Appendix. The field gradient tensor and the rank 0, 2, 4 structure of the second-order quadrupole shift

A.1 Premises and conventions

The second-order quadrupole shift of a nuclear resonance is quadratic in the electric field gradient, a tensor of rank 2. Its decomposition into parts of rank 0, 2 and 4 under rotations of the sample follows from five premises.

(a) The nucleus stays in one multiplet of spin I ≥ 1 and definite parity. The spin operators are dimensionless. With Λ = I(I + 1) and I_± = I_x ± iI_y, they act as I_z|m⟩ = m|m⟩ and I_±|m⟩ = √[Λ − m(m ± 1)] |m ± 1⟩. Wherever the central transition is discussed, I is half-integer and at least 3/2.

(b) A static magnetic field B₀ points along the laboratory z axis. The Zeeman Hamiltonian is

H_Z = −hν₀I_z,  ν₀ = γB₀/2π,  (A1)

with the gyromagnetic ratio γ, and hence the Larmor frequency ν₀, taken positive.

(c) The nucleus lies in an electrostatic potential Φ whose sources are outside the nucleus and fixed in the crystal. The expansion of Φ about the nuclear centre is ended at the second derivatives. The Hamiltonian consists of H_Z and this electrostatic interaction.

(d) The orientation-dependent part of the electrostatic interaction is small compared with hν₀ and is treated to second order.

(e) If the sample spins, it does so about a fixed axis at a constant frequency ν_r ≪ ν₀. The calculation is carried to zeroth order in ν_r/ν₀, so that a transition frequency at any instant is that of a static sample in the same orientation.

Lower-case x, y, z denote laboratory axes and capital X, Y, Z the principal axes of the field gradient. Spherical harmonics and Clebsch–Gordan coefficients have Condon–Shortley phases. We use C_LM = √[4π/(2L + 1)] Y_LM, for which C_L0 is the Legendre polynomial P_L(cos θ). A positive shift is an increase of the transition frequency.

A.2 The quadrupole Hamiltonian in Cartesian form

The electrostatic energy of the nuclear charge density ρ is ∫ρΦ d³r. In the Taylor expansion of Φ, the constant term shifts all sublevels equally and is dropped. The linear term contains the electric dipole moment, whose matrix elements vanish within a multiplet of definite parity. The quadratic term contains the field gradient tensor, defined as V_ij = ∂²Φ/∂x_i∂x_j at the nuclear centre.

The nine components of a Cartesian tensor with two indices split into a trace (rank 0, one component), an antisymmetric part (rank 1, three components) and a symmetric traceless part (rank 2, five components). V_ij is symmetric because derivatives commute, and traceless because Φ obeys Laplace's equation by premise (c). It is therefore irreducible, of rank 2. Since a multiple of δ_ij contracts with it to zero, the quadratic term can be written

H_Q = (1/2) Σ_ij V_ij ∫ρ (x_i x_j − δ_ij r²/3) d³r.  (A2)

The integral is a rank-2 tensor operator of the nucleus. By the Wigner–Eckart theorem it is proportional, within the multiplet, to the rank-2 tensor built from the spin,

T_ij = (I_i I_j + I_j I_i)/2 − δ_ij Λ/3.  (A3)

The constant is fixed by the quadrupole moment Q, defined so that eQ, with e the elementary charge, is the expectation value of ∫ρ(3z² − r²) d³r in the state m = I. In that state the zz component of the integral in (A2) equals eQ/3, while T_zz has the value I² − Λ/3 = I(2I − 1)/3. The constant is thus eQ/[I(2I − 1)], and

H_Q = hκ Σ_ij v_ij T_ij,  κ = C_Q/[2I(2I − 1)],  C_Q = eQV_ZZ/h.  (A4)

Here v_ij = V_ij/V_ZZ is the dimensionless field gradient and C_Q is the quadrupole coupling constant, a frequency.

The principal axes are labelled so that |V_ZZ| ≥ |V_YY| ≥ |V_XX|, and the asymmetry parameter is η = (V_XX − V_YY)/V_ZZ. The vanishing trace then gives

v_XX = −(1 − η)/2,  v_YY = −(1 + η)/2,  v_ZZ = 1,  (A5)

and the ordering confines η to the interval from 0 to 1.

A.3 Spherical components

For any symmetric traceless tensor A, define five spherical components, with the rank index 2 suppressed:

A₀ = √(3/2) A_zz,
A_(±1) = ∓(A_xz ± iA_yz),
A_(±2) = (A_xx − A_yy)/2 ± iA_xy.  (A6)

For the tensor A_ij = s_i s_j − δ_ij/3 formed from a unit vector s, these expressions give A_q = √(2/3) C_2q(s). Tensors of this form span the symmetric traceless tensors, so the A_q of any such tensor transform under rotations like the harmonics C_2q. Inserting (A6) and using the vanishing traces, one finds for two such tensors

Σ_ij A_ij B_ij = Σ_q (−1)^q A_(−q) B_q,  (A7)

with q running from −2 to 2. If the Cartesian components are real, the complex conjugate of A_q is (−1)^q A_(−q).

In the principal axis frame, marked by a superscript P, (A5) and (A6) give

V₀^P = √(3/2) V_ZZ,  V_(±1)^P = 0,  V_(±2)^P = ηV_ZZ/2.  (A8)

The spin tensor (A3) has the laboratory components

T₀ = (3I_z² − Λ)/√6,
T_(±1) = ∓(I_z I_± + I_± I_z)/2,
T_(±2) = I_±²/2.  (A9)

The operator T_q changes m by q, and its adjoint is (−1)^q T_(−q). By (A7) the Hamiltonian becomes

H_Q = hκ Σ_q (−1)^q v_(−q) T_q,  (A10)

where the v_q are laboratory components.

One rotation formula is needed. Let n be the unit vector along B₀, with polar angles θ and φ in the principal axis frame. For a spherical tensor W of rank L, the laboratory component with M = 0 is

W_L0 = Σ_M W_LM^P C_LM(θ, φ)*,  (A11)

where the asterisk denotes complex conjugation. For W_LM = C_LM(s) this is the addition theorem of spherical harmonics, and it extends to every tensor of rank L by linearity.

A.4 First and second order

The unperturbed levels E_m⁽⁰⁾ = −hν₀m are nondegenerate, so by premise (d) nondegenerate perturbation theory applies. In first order the diagonal term q = 0 of (A10) gives

E_m⁽¹⁾/h = (κ/2)(3m² − Λ) v_zz,
v_zz = P₂(cos θ) + (η/2) sin²θ cos 2φ,  (A12)

where v_zz = Σ_ij n_i v_ij n_j has been evaluated with (A5). This energy is even in m. It cancels from the frequency of each symmetric transition m ↔ −m, and in particular from that of the central transition 1/2 ↔ −1/2.

In second order the state |m⟩ is coupled to |m + q⟩ by the single term of (A10) that contains T_q. The energy denominator is E_m⁽⁰⁾ − E_(m+q)⁽⁰⁾ = qhν₀, so

E_m⁽²⁾/h = (κ²/ν₀) Σ_(q≠0) |v_q|² |⟨m + q|T_q|m⟩|²/q.  (A13)

The conjugation rules of Section A.3 give |v_q|² = (−1)^q v_q v_(−q) and |⟨m + q|T_q|m⟩|² = (−1)^q ⟨m|T_(−q)T_q|m⟩, and the two signs cancel. The terms q and −q have the same spatial factor, opposite denominators and opposite operator order. Each pair therefore combines into a commutator:

E_m⁽²⁾/h = (κ²/ν₀) Σ_(q=1,2) v_q v_(−q) ⟨m|[T_(−q), T_q]|m⟩/q.  (A14)

The commutators conserve m and so are fixed by their diagonal elements. From (A9) and the ladder relations of premise (a),

|⟨m ± 1|T_(±1)|m⟩|² = (2m ± 1)² [Λ − m(m ± 1)]/4,
|⟨m ± 2|T_(±2)|m⟩|² = [Λ − m(m ± 1)] [Λ − (m ± 1)(m ± 2)]/4.

These expressions vanish when the final state would lie outside the multiplet, so the outermost levels need no separate treatment. In each line the lower sign follows from the upper by m → −m, and their difference is twice the part that is odd in m. The difference is m(4Λ − 8m² − 1)/2 in the first line and −m(2Λ − 2m² − 1) in the second. Restoring the factor (−1)^q gives

[T₋₁, T₁] = −(1/2) I_z (4Λ − 8I_z² − 1),
[T₋₂, T₂] = −I_z (2Λ − 2I_z² − 1).  (A15)

Substitution in (A14) yields

E_m⁽²⁾/h = −(κ²m/2ν₀) [(4Λ − 8m² − 1) v₁v₋₁ + (2Λ − 2m² − 1) v₂v₋₂].  (A16)

This energy is odd in m. For m > 0 the symmetric transition has the frequency (E_(−m) − E_m)/h = 2mν₀ + Δν_m, with the second-order shift

Δν_m = (κ²m/ν₀) [(4Λ − 8m² − 1) v₁v₋₁ + (2Λ − 2m² − 1) v₂v₋₂].  (A17)

The alternation between even and odd dependence on m continues in higher orders. Time reversal changes the sign of all three spin components. It leaves H_Q unchanged, replaces ν₀ by −ν₀ in H_Z, and takes |m⟩ into |−m⟩ up to a phase. Hence E_m(ν₀) = E_(−m)(−ν₀). The term of order k has k − 1 energy denominators and is proportional to κ^k/ν₀^(k−1), so it is even in m for odd k and odd in m for even k. All odd orders cancel from the symmetric transitions, and the first term omitted from (A17) is of order κ⁴/ν₀³. The same relation shows that the spectrum is unchanged by reversing the sign of γ, so the shifts hold for negative γ with ν₀ = |γ|B₀/2π.

A.5 Coupling the field gradient to itself

The products v_q v_(−q) in (A17) are components of a direct product of two rank-2 tensors, which reduces to ranks L = 0, 1, 2, 3, 4. Define the irreducible parts by

W_LM = N_L Σ_q ⟨2 q, 2 M−q|L M⟩ v_q v_(M−q),  (A18)

where the constants N_L are chosen below to remove square roots. Exchanging the two coupled angular momenta multiplies the Clebsch–Gordan coefficient by (−1)^(4−L). The product of the two numbers v_q and v_(M−q) is unchanged by this exchange. For odd L the sum therefore equals its own negative and vanishes. Ranks 0, 2 and 4 remain. Their 1 + 5 + 9 components match the 15 distinct products that can be formed from five quantities.

Each product in (A17) has total projection M = 0. The coefficients ⟨2 q, 2 −q|L 0⟩ for even L are even in q, and for q = 0, 1, 2 in that order they are

L = 0:  1/√5,  −1/√5,  1/√5;
L = 2:  −2/√14,  1/√14,  2/√14;
L = 4:  6/√70,  4/√70,  1/√70.

Choose N₀ = √5, N₂ = √14 and N₄ = √70, and write w_L for the laboratory component W_L0. Then

w₀ = v₀² − 2v₁v₋₁ + 2v₂v₋₂,
w₂ = −2v₀² + 2v₁v₋₁ + 4v₂v₋₂,
w₄ = 6v₀² + 8v₁v₋₁ + 2v₂v₋₂.  (A19)

The Clebsch–Gordan coefficients form an orthogonal matrix, so the inverse relation is v_q v_(−q) = Σ_L ⟨2 q, 2 −q|L 0⟩ w_L/N_L. For the two products required,

v₁v₋₁ = −w₀/5 + w₂/14 + 2w₄/35,
v₂v₋₂ = w₀/5 + w₂/7 + w₄/70.  (A20)

Insert these in (A17) and collect the terms of each rank:

Δν_m = (κ²m/ν₀) [−(2/5)(Λ − 3m²) w₀ + (1/14)(8Λ − 12m² − 3) w₂ + (1/70)(18Λ − 34m² − 5) w₄].  (A21)

This is the rank 0, 2, 4 structure of the shift. Each term is a polynomial in the spin quantum numbers multiplied by one irreducible spatial tensor component.

The three parts also have a Cartesian form. Regard v as a matrix and put t = Tr v², a = n·v·n and b = n·v²·n. In the laboratory frame a = v_zz and b = v_xz² + v_yz² + v_zz². Equation (A6) gives v₀² = 3a²/2 and v₁v₋₁ = a² − b. Equation (A7) gives w₀ = t, from which v₂v₋₂ = t/2 − b + a²/4. With these values (A19) becomes

w₀ = t,  w₂ = −6(b − t/3),  w₄ = (35/2)a² − 10b + t.  (A22)

Thus the rank-0 part is the full contraction of the field gradient with itself. The rank-2 part is −6 times the traceless part of the matrix v², contracted twice with n. The rank-4 part is 35/2 times the symmetric traceless part of v_ij v_kl, contracted four times with n; the terms in b and t are the subtracted traces.

A.6 Dependence on orientation

In the principal axis frame, (A8) gives v₀^P = √(3/2) and v_(±2)^P = η/2, while the components with odd q vanish. Consequently W_LM^P vanishes for odd M. The components with M = 0 follow from (A19), which holds in any frame. Those with M = ±2 contain two equal terms, with the coefficients ⟨2 2, 2 0|2 2⟩ = √(2/7) and ⟨2 2, 2 0|4 2⟩ = √(3/14). Those with M = ±4 contain one term, with coefficient 1. The results are

W₀₀^P = (3 + η²)/2,
W₂₀^P = η² − 3,  W_(2,±2)^P = √6 η,
W₄₀^P = 9 + η²/2,  W_(4,±2)^P = (3√10/2) η,  W_(4,±4)^P = (√70/4) η².  (A23)

With u = cos θ, the harmonics needed in (A11) are

C₂₀ = P₂(u) = (3u² − 1)/2,
C_(2,±2) = √(3/8) sin²θ exp(±2iφ),
C₄₀ = P₄(u) = (35u⁴ − 30u² + 3)/8,
C_(4,±2) = (√10/8) sin²θ (7u² − 1) exp(±2iφ),
C_(4,±4) = (√70/16) sin⁴θ exp(±4iφ).

The terms M and −M have equal coefficients and combine into cosines:

w₀ = (3 + η²)/2,
w₂ = (η² − 3) P₂(u) + 3η sin²θ cos 2φ,
w₄ = (9 + η²/2) P₄(u) + (15/4) η sin²θ (7u² − 1) cos 2φ + (35/16) η² sin⁴θ cos 4φ.  (A24)

Equations (A21) and (A24) give the second-order shift of every symmetric transition for any orientation of the crystal.

A.7 The central transition and its isotropic shift

For m = 1/2 the three spin polynomials in (A21) have a common factor:

Λ − 3m² = Λ − 3/4,
8Λ − 12m² − 3 = 8(Λ − 3/4),
18Λ − 34m² − 5 = 18(Λ − 3/4).

Writing Δν for the shift of the central transition, we obtain

Δν = S [−w₀/5 + (2/7) w₂ + (9/70) w₄],
S = κ²(Λ − 3/4)/ν₀ = C_Q² [I(I + 1) − 3/4]/[4ν₀ I²(2I − 1)²].  (A25)

The frequency S is positive and sets the scale of all the shifts that follow.

Define a powder as an ensemble of crystallites of equal weight, in which n is distributed uniformly over the sphere, and denote its average by ⟨…⟩. Harmonics with L > 0 are orthogonal to a constant, so ⟨w₂⟩ = ⟨w₄⟩ = 0. The mean shift is the rank-0 term, −S(3 + η²)/10, or

Δν_iso = −(3/40) (C_Q²/ν₀) [I(I + 1) − 3/4] (1 + η²/3)/[I²(2I − 1)²].  (A26)

As a fraction of the Larmor frequency it is

δ_iso = Δν_iso/ν₀ = −(3/40) (C_Q/ν₀)² [I(I + 1) − 3/4] (1 + η²/3)/[I²(2I − 1)²].  (A27)

The isotropic shift is negative for either sign of C_Q. It varies as 1/B₀ in frequency and as 1/B₀² in relative terms. It depends on C_Q and η through the single combination C_Q²(1 + η²/3), which is proportional to the invariant Σ_ij V_ij².

The other two ranks determine the spread about this mean. The harmonics C_LM are mutually orthogonal, and ⟨|C_LM|²⟩ = 1/(2L + 1). By (A11), ⟨w₂w₄⟩ therefore vanishes and ⟨w_L²⟩ = Σ_M |W_LM^P|²/(2L + 1). With (A23),

⟨w₂²⟩ = [(η² − 3)² + 12η²]/5 = (3 + η²)²/5,
⟨w₄²⟩ = [(9 + η²/2)² + 45η² + 35η⁴/4]/9 = (3 + η²)².  (A28)

The variance of (A25) is S²[(2/7)²⟨w₂²⟩ + (9/70)²⟨w₄²⟩]. Since S(3 + η²) = 10|Δν_iso|, the standard deviation of the shifts in a static powder is

σ_static = √(23/7) |Δν_iso|,  (A29)

whatever the value of η.

A.8 Sample rotation and the magic angle

Let the sample spin about an axis inclined at an angle χ to B₀. Seen from a crystallite, the rotor axis is a fixed unit vector R, and n moves uniformly around a cone of half-angle χ about R. By premise (e) the transition frequency is then a periodic function of time. The phase of the transition, which is 2π times the time integral of this frequency, is the sum of a term linear in time and a periodic term. The exponential of the periodic term has a Fourier series in multiples of ν_r. The spectrum thus consists of a centre band at the time-averaged frequency and sidebands displaced from it by multiples of ν_r.

To find the time average, note that w_L(n) is a combination of harmonics of the single degree L, and remains so under a change of polar axis. Expand it about the axis R:

w_L(n) = Σ_M c_M C_LM(χ, ψ),

where the c_M are constants and the azimuth ψ advances uniformly with time. Terms with M ≠ 0 are proportional to exp(iMψ) and average to zero over one revolution, which leaves c₀P_L(cos χ). At the pole χ = 0 the harmonics with M ≠ 0 vanish and P_L equals 1, so c₀ = w_L(R). Hence

average of w_L(n) over one revolution = P_L(cos χ) w_L(R).  (A30)

Spinning multiplies each rank by its own Legendre polynomial. The centre band of the central transition is shifted by

Δν_rot = Δν_iso + S [(2/7) P₂(cos χ) w₂(R) + (9/70) P₄(cos χ) w₄(R)],  (A31)

where w₂(R) and w₄(R) are given by (A24), with θ and φ now the polar angles of the rotor axis in the principal axis frame.

The rank-2 term vanishes for all crystallites when P₂(cos χ) = 0, that is, when cos²χ = 1/3. This defines the magic angle, χ = 54.74°. At that angle

P₄(1/√3) = (35/9 − 10 + 3)/8 = −7/18.  (A32)

Since P₂ has no other zero in cos²χ, no fixed rotor angle removes both anisotropic ranks. Using (9/70)(−7/18) = −1/20, the shift under magic-angle spinning (MAS) is

Δν_MAS = Δν_iso − (S/20) w₄(R).  (A33)

In a powder R is uniformly distributed, so the mean centre-band shift is again Δν_iso. By (A28) the standard deviation of the centre-band shifts is

σ_MAS = S(3 + η²)/20 = |Δν_iso|/2.  (A34)

This spread contains neither ν_r nor any dependence on η beyond that of Δν_iso. Comparison with (A29) shows that magic-angle spinning reduces the standard deviation by the factor 2√(23/7) = 3.63, for every half-integer I ≥ 3/2 and every η.

A.9 Sites with a threefold axis

Suppose the site has a threefold rotation axis, and take it as the polar axis. A rotation by 2π/3 multiplies the component V_q by a phase exp(2πiq/3) or its conjugate, according to the sense of rotation. This phase differs from 1 for q = ±1 and ±2, so invariance of the field gradient forces those four components to vanish. The threefold axis is then the principal axis Z, and η = 0.

Equation (A24) reduces to w₀ = 3/2, w₂ = −3P₂(u) and w₄ = 9P₄(u). The static shift (A25) becomes

Δν = S [−3/10 − (6/7) P₂(u) + (81/70) P₄(u)] = (9S/16)(1 − u²)(1 − 9u²).  (A35)

At u = 1 the three ranks cancel. This agrees with (A10), since with B₀ along the symmetry axis H_Q commutes with I_z and has no second-order effect. The derivative of (A35) is proportional to u(9u² − 5). The shift is therefore stationary at u = 0, where it has its maximum 9S/16, and at u² = 5/9, where it has its minimum −S. The static powder pattern spans 25S/16.

Under magic-angle spinning, with u now the cosine of the angle between the symmetry axis and the rotor axis, (A33) gives

Δν_MAS = −S [3/10 + (9/20) P₄(u)] = −(3S/32)(21u⁴ − 18u² + 5).  (A36)

The derivative is proportional to u(7u² − 3). The stationary values are −15S/32 at u = 0 and −3S/28 at u² = 3/7, the latter being the maximum. The minimum is −3S/4, reached at u = 1. The centre-band pattern spans 9S/14 and lies entirely below ν₀. A crystallite with u = 1 keeps its symmetry axis at the magic angle to B₀ throughout the rotation, and its shift accordingly equals the static value (A35) at u² = 1/3.

In a powder, |u| is uniformly distributed between 0 and 1. The density of crystallites per unit frequency is then the sum of 1/|dΔν/du| over the values of |u| that give that frequency. It diverges at the stationary values, so each of the two patterns has two singularities, at the positions just found.

The shift Δν/S of the central transition for η = 0 is plotted against |u|, the cosine of the angle that the threefold axis makes with B₀ in the static sample and with the rotor axis under MAS. Each curve is flat at u = 0 and at one interior point, u² = 5/9 for the static sample and u² = 3/7 under MAS, and these flat parts produce the singularities. Both curves have the mean Δν_iso/S = −3/10, but spinning narrows the range of the shifts from 25S/16 to 9S/14.

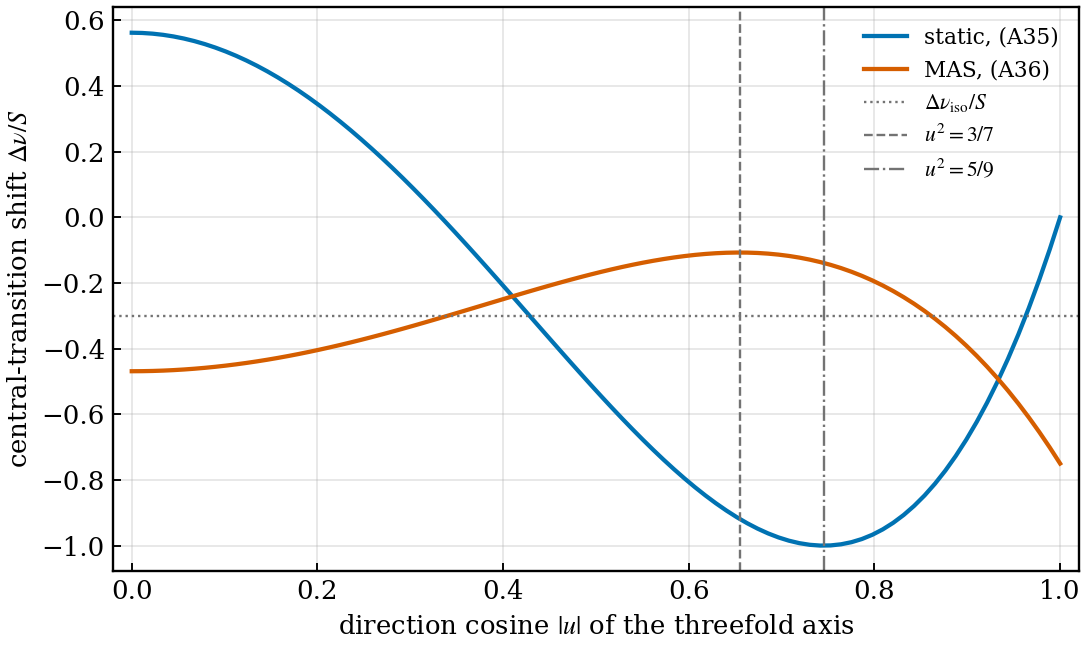

A.10 Numerical illustration: a model of ¹¹B in hexagonal BN

As a model of ¹¹B in hexagonal BN, take a nucleus of assumed spin I = 3/2 at a site with an assumed threefold axis normal to the layers, and an assumed coupling constant C_Q = 3 MHz. The numbers below are those of this model. Let the Larmor frequency be ν₀ = 160 MHz and the rotor frequency ν_r = 20 kHz.

By Section A.9, η = 0. For I = 3/2 one has Λ − 3/4 = 3 and κ = C_Q/6 = 0.500 MHz. The small parameters of premises (d) and (e) are κ/ν₀ = 0.00313 and ν_r/ν₀ = 1.25 × 10⁻⁴. The scale of the shifts is

S = C_Q²/(12ν₀) = 4.69 kHz,

and (A26) and (A27) give

Δν_iso = −C_Q²/(40ν₀) = −1.41 kHz,  δ_iso = −8.79 ppm.

Equations (A35) and (A36) place the features of the two powder patterns at the following shifts from ν₀.

Static, upper edge and singularity (u = 0): 2.64 kHz, or 16.5 ppm.
Static, lower edge and singularity (u² = 5/9): −4.69 kHz, or −29.3 ppm.
MAS, upper edge and singularity (u² = 3/7): −0.502 kHz, or −3.14 ppm.
MAS, inner singularity (u = 0): −2.20 kHz, or −13.7 ppm.
MAS, lower edge (u = 1): −3.52 kHz, or −22.0 ppm.

The lower static edge belongs to crystallites whose layer normal makes an angle of 41.8° with B₀. For this orientation, numerical diagonalisation of the 4 × 4 matrix H_Z + H_Q gives a central-transition shift of -4687.43 Hz, against -4687.50 Hz from (A35). The difference, 0.069 Hz, falls by a factor of about 8 when ν₀ is doubled, in accordance with the order κ⁴/ν₀³ derived in Section A.4.

The static pattern spans 7.32 kHz and has a standard deviation of 2.55 kHz. Magic-angle spinning removes the rank-2 term and multiplies the rank-4 term by −7/18. The resulting centre band spans 3.01 kHz, which is less than ν_r, so it does not overlap the sidebands. Its standard deviation is 0.703 kHz, and its mean stays at the rank-0 value of −1.41 kHz.